## Setting and conventions

I take methane molecules in single file in a smooth narrow channel. The model has these premises: the wall takes up no momentum along the channel, each molecule counts as a structureless centre of mass, and mass, momentum and energy are the conserved quantities. Equal hard rods are excluded, because they swap velocities on contact and so conserve their whole velocity distribution.

The file has $d=1$. Other $d<2$ enter as a continuation of the power counting. The result to derive is

$$z=1+\frac d2,\qquad C(t)\sim t^{-2d/(2+d)},\qquad \kappa\sim L^{(2-d)/(2+d)} .$$

Here a fluctuation of wavevector $k$ decays at a rate $\sim k^z$ in the frame that travels with it, $C(t)=\int d^dx\,\langle j(x,t)j(0,0)\rangle$ is the heat-current correlation, and $L$ is the length between the reservoirs. In one dimension $j$ is a power, so $\kappa$ has the unit W m/K.

**Heat current.** With energy density $e$, pressure $p$, line mass density $\rho$ and velocity $v$, the non-dissipative energy current is $(e+p)v$ up to second order. I set the total momentum to zero and subtract the mean enthalpy per mass times $\rho v$. With $s$ the entropy per mass, what remains is

$$j=\rho_0T\,\delta s\,v+\delta p\,v .$$

Let $c$ be the adiabatic sound speed and $w_\pm=\tfrac12\left(v\pm\delta p/\rho_0c\right)$ the two sound amplitudes. Then

$$\delta p\,v=\rho_0c\,(w_+^2-w_-^2).$$

I keep products of like sound modes and drop products of modes with different velocities, whose peaks move apart.

**Equation of motion.** In a right-moving wave $dv=c\,d\rho/\rho$, and the local wave speed is $v+c$. It therefore changes with $v$ at the rate $\lambda=1+(\rho/c)\,dc/d\rho$, taken at constant entropy. In the frame moving at $c$, $w=w_+$ obeys

$$\partial_tw+\lambda w\,\partial_xw=\nu\,\partial_x^2w+\partial_x\xi,\qquad \langle \xi\xi'\rangle=2\nu A\,\delta(x-x')\,\delta(t-t').$$

Thermal equilibrium gives $\langle v v'\rangle=(k_BT/\rho_0)\,\delta(x-x')$, the same weight for $\delta p/\rho_0c$, and no cross term. Hence $A=k_BT/2\rho_0$. For the continuation in $d$, $w$ becomes a vector, the advective term is $\lambda(w\cdot\nabla)w$, and a pressure gradient quadratic in $w$ is added. I take $j$ to remain quadratic in fields that share the same scaling.

## Route 1: renormalisation group

**Step 1: the equal-time weight is fixed.** I put $w$ on a ring of sites and write the advective term $w\,\partial_xw$, up to the inverse spacing, as

$$N_i=\tfrac16\left(w_{i+1}^2+w_iw_{i+1}-w_iw_{i-1}-w_{i-1}^2\right).$$

Summed over the ring, $\sum_iw_iN_i=0$ and $\sum_i\partial N_i/\partial w_i=0$. The advective term therefore leaves the Gaussian weight $\exp(-\sum_i w_i^2/2\sigma^2)$ stationary. Diffusion with its matched noise does so too. Thus $A$ does not depend on $\lambda$, and coarse graining leaves it unchanged. For other $d$ I take this property as a premise.

Now let $x=bx'$, $t=b^zt'$ and $w=b^\chi w'$. Since $\delta^d(x)=b^{-d}\delta^d(x')$, the new weight is $A'=b^{-d-2\chi}A$. Keeping it fixed requires

$$\chi=-\frac d2 .$$

**Step 2: the advective coefficient is fixed.** If $w(x,t)$ is a solution, so is $w(x-\lambda ut,t)+u$ for constant $u$, with noise of the same statistics. Averaging out short waves does not touch the uniform shift $u$, so the coarse equation has the same symmetry. Let its advective coefficient be $\tilde\lambda$. The shift produces the extra terms $-\lambda u\,\partial_xw+\tilde\lambda u\,\partial_xw$, which cancel if $\tilde\lambda=\lambda$. Coarse graining does not correct $\lambda$, and rescaling alone gives

$$\lambda'=b^{\,z-1+\chi}\lambda .$$

At the linear fixed point, $z=2$ and $\lambda'=b^{1-d/2}\lambda$. The coupling grows for $d<2$. I assume that the flow ends at a fixed point with finite, nonzero $\lambda$. Then $z-1+\chi=0$, so

$$z=1+\frac d2 .$$

**Step 3: the current.** A quadratic current scales as $b^{2\chi}$. Its correlation contains two currents and one volume integral:

$$C(t)=b^{\,d+4\chi}\,C(b^{-z}t)=b^{-d}\,C(b^{-z}t).$$

Choosing $b\propto t^{1/z}$ gives $C(t)\sim t^{-d/z}=t^{-2d/(2+d)}$.

**Last step: the conductivity.** I use the Green–Kubo integral and stop it at the sound transit time:

$$\kappa\sim\int^{L/c}dt\;t^{-2d/(2+d)}\sim L^{(2-d)/(2+d)} .$$

For $d<2$ the exponent is positive, so the late times set the growth. The file has $z=3/2$, $C\sim t^{-2/3}$ and $\kappa\sim L^{1/3}$.

## Route 2: self-consistent mode coupling

Here I calculate the decay of each mode from its memory equation, without rescaling the equation of motion.

**Step 1: memory equation.** Let $f(k,t)$ be the correlation of $w_k$ with $f(k,0)=1$. The nonlinear current is $\lambda w^2/2$. Its fluctuation is orthogonal to $w$, because odd Gaussian moments vanish. The Mori–Zwanzig projection gives

$$\partial_tf(k,t)=-\nu k^2f(k,t)-\int_0^tds\,M(k,s)\,f(k,t-s),$$

where $M$ is $(k\lambda/2)^2/A$ times the Fourier transform of the projected correlation of $w^2$. I replace the projected dynamics by the full one and factorise as for Gaussian fields. The connected part of $\langle w^2w'^2\rangle$ is then $2\langle ww'\rangle^2$, and

$$M(k,s)=\frac{\lambda^2A}{2}\,k^2\int\frac{dq}{2\pi}\,f(q,s)\,f(k-q,s).$$

**Step 2: the exponent.** In $d$ dimensions the integral runs over $d^dq$, with angular factors that do not change under a common rescaling of $k$ and $q$. I insert $f=F(k^zt)$ and put $q=kp$. The kernel becomes $M=k^{2+d}m(k^zs)$. With $y=k^zt$, the memory equation without its bare term reads

$$k^zF'(y)=-k^{2+d-z}\int_0^ydy'\,m(y')\,F(y-y').$$

Both sides carry the same power of $k$ if $2z=2+d$, so again $z=1+d/2$.

For small $y'$, large $p$ dominates and $m\sim y'^{-d/z}$. This is integrable if $d<z$, which means $d<2$. Under the same condition $z<2$, so the dropped term $\nu k^2$ vanishes relative to $k^z$ as $k\to0$.

In the file, the scaled time $y=\lambda\sqrt A\,k^{3/2}t$ removes every parameter:

$$F'(y)=-\frac12\int_0^ydy'\,F(y-y')\int\frac{dp}{2\pi}\,F(|p|^{3/2}y')\,F(|1-p|^{3/2}y').$$

**Step 3: the current.** Each sound direction contributes $2\rho_0^2c^2A^2\int(dk/2\pi)f^2$. Adding the two and inserting $A$ gives

$$C(t)=(c\,k_BT)^2\int\frac{dk}{2\pi}\,f(k,t)^2 .$$

In $d$ dimensions the integral is $\int d^dk\,F(k^zt)^2\sim t^{-d/z}$, which is $t^{-2d/(2+d)}$.

**Last step: the conductivity.** A sound packet is lost to the reservoirs at the rate $c/L$. I therefore weight the correlation with $e^{-ct/L}$:

$$\kappa=k_Bc^2\int\frac{dk}{2\pi}\int_0^\infty dt\;f(k,t)^2\,e^{-ct/L}.$$

For general $d$ I put $t=L\tau$ and $k=L^{-1/z}q$. The integral then scales as $L^{1-d/z}=L^{(2-d)/(2+d)}$.

**A worked file.** For a closed form I replace $F$ by an exponential, $f=e^{-\gamma|k|^{3/2}t}$ with $\gamma=g\lambda\sqrt A$. The two integrals give

$$\kappa=\frac{k_Bc^2}{\pi}\int_0^\infty\frac{dk}{2\gamma k^{3/2}+c/L}
=\frac{4}{3\sqrt3}\,k_Bc^2\left(\frac{L}{4c\gamma^2}\right)^{1/3}.$$

I use a molecular mass of 16.04 amu and a temperature of 300 K. The assumed model parameters are a mean spacing of 0.6 nm, which sets $\rho_0$, a sound speed of 1000 m/s, $\lambda=$ 2 and $g=$ 1.

| $L$ (nm) | $\kappa$ (W m/K) |
|---|---|
| 1000 | 1.17 × 10⁻¹⁹ |
| 8000 | 2.34 × 10⁻¹⁹ |

An eightfold length doubles the model's conductivity, as the exponent 1/3 requires. At the shorter length the two loss rates are equal at a wavevector $k_*$ whose product with the spacing is 0.0066, below one tenth.

Which wavevectors supply the extra conductivity of the longer file? The plot shows the contribution to $\kappa$ per unit of $\ln k$, which is $k$ times the integrand of the worked formula with its prefactor, for lengths of 1000 nm and 8000 nm at 300 K and with the same model parameters. The curves merge at large $k$, while the longer file has a higher peak at smaller $k$, so the gain comes from the long waves.

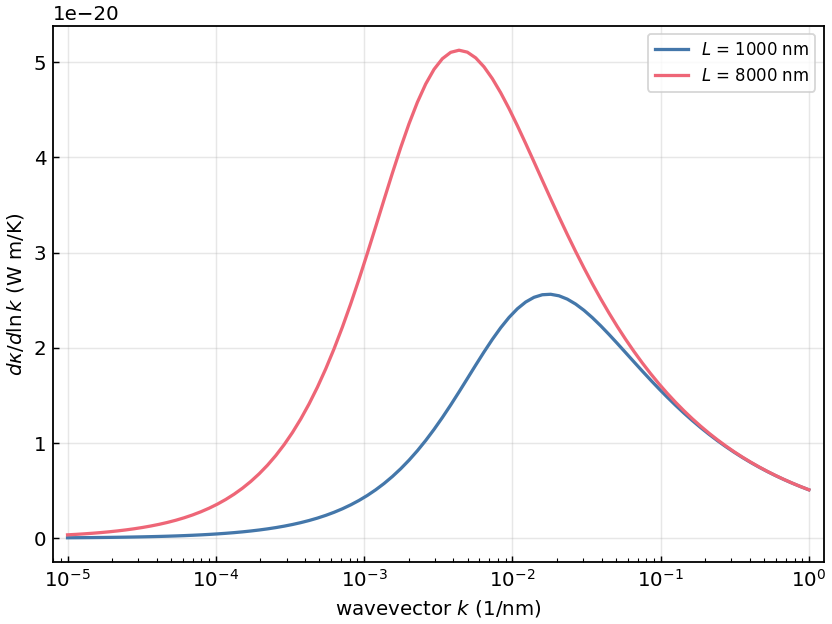

## What each route assumes

**Both routes** assume momentum conservation, local equilibrium with the stated conserved quantities, Gaussian equal-time fluctuations of fixed weight, and a heat current dominated by products of like modes. Both also assume that the sound transit time limits the correlation. A cutoff at $t\sim L^z$ would instead give $\kappa\sim L^{z-d}=L^{(2-d)/2}$, or $L^{1/2}$ in the file.

**Route 1** further assumes that coarse graining respects the Galilean shift, that a fixed point with finite nonzero $\lambda$ is reached, and that the quadratic current scales as the product of its two fields. It needs no closed equation for $f$.

**Route 2** further assumes that the projected dynamics may be replaced by the full one, that the four-field correlation factorises at unequal times, and that the memory equation has a scaling solution. It does not use the Galilean argument for $\lambda$. The exponential form of $f$ and the assumed parameters enter the worked values of $\kappa$, while the exponents follow without them.